A boron atom in silicon binds a hole whose lowest level consists of four states. Stress splits it into two pairs, or doublets, separated by an energy $\Delta$. Suppose a sample mount compresses the crystal by 20 MPa along [110], while the stress along $[1\bar{1}0]$ is unknown, anywhere between −60 and +60 MPa. You want no more than one hole in a million in the upper doublet at 1 K, in thermal equilibrium. The one thing you may add is a stress along the third perpendicular direction, [001], which is zero throughout these model calculations.

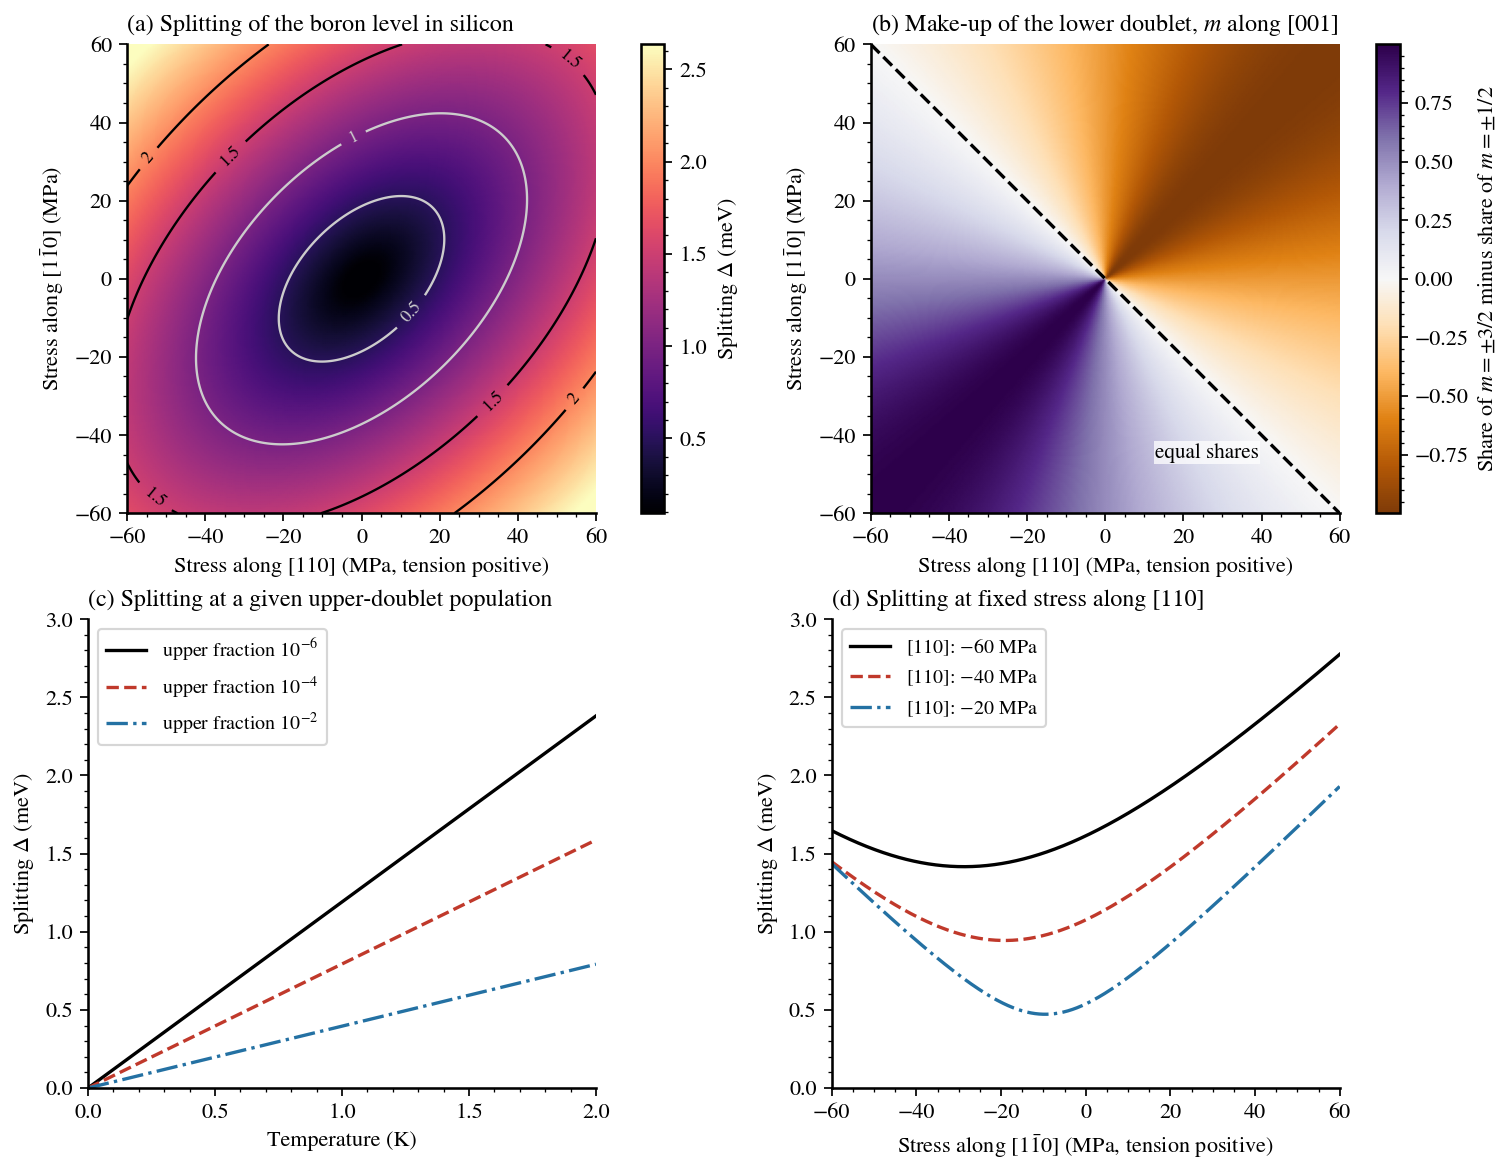

The blue curve in (d) describes your mount. At 1 K, its lowest point clears only one of the three lines in (c), and not the one you need. The solid line there asks for about 1.2 meV.

**How an added stress moves the map**

Equal stress along three perpendicular directions acts like pressure in a liquid: it keeps the crystal cubic and splits nothing. In this model, where splitting is proportional to the size of a given pattern of stress, you can therefore subtract the same amount from all three stresses without changing $\Delta$.

Call the added [001] stress $w$, with tension positive. Subtracting $w$ everywhere brings you back to the case already drawn, but with both in-plane stresses lowered by $w$. So the whole pattern in (a) must slide by $w$ to the right and by $w$ upwards, keeping its shape.

**Choosing $w$**

Your [110] stress of −20 MPa now acts like $-20-w$. The three curves in (d) show what this buys: their minima rise in proportion to the size of the [110] stress. The black one, for 60 MPa of compression, bottoms out at about 1.4 meV. A floor of 1.2 meV therefore needs

$$60\ \text{MPa}\times\frac{1.2}{1.4}\approx 51\ \text{MPa},$$

of which the mount supplies 20. The least tension that works is about 31 MPa. The material constants behind the figure are rough, and $\Delta$ scales with the strength of the hole's response to strain, so a margin is wise. Choose **40 MPa of tension along [001]**. Even if that response were 10% weaker, the floor would stay near 1.3 meV.

**Prediction: the figure redrawn with $w=+40$ MPa**

- **Panel (a):** the dark centre sits at (+40, +40) MPa. The ovals around it keep their size and tilt, though the frame cuts some of them off.
- **Panel (b):** the hub of the colour fan moves to the same point. The "equal shares" line keeps its slope but now runs from (20, 60) to (60, 20). Your mount lies on the purple side for every $[1\bar{1}0]$ stress in the range, so the lower doublet always has more $m=\pm3/2$ than $m=\pm1/2$ character, where $m$ labels the states by their spin-like projection on [001].
- **Panel (c):** nothing changes. It links splitting, temperature and population, whatever produces the splitting.
- **Panel (d):** the new blue curve is the present black curve moved 40 MPa to the right and continued upwards on the left. Its minimum lies near +11 MPa, above the required 1.2 meV. Its right-hand end, however, should not move at all. You can check this now: compare the black curve at +20 MPa with the blue curve at +60 MPa. At every other $[1\bar{1}0]$ stress in the range, the added tension raises the splitting.

**The sign matters**

Now predict the result of 20 MPa of *compression* along [001] instead. The [110] stress then acts like $-20+20=0$. The blue curve should become a straight-sided V, with its tip on the zero line at −20 MPa. There the crystal is squeezed equally from all sides, and the four states are together again. For this mount, pull along [001].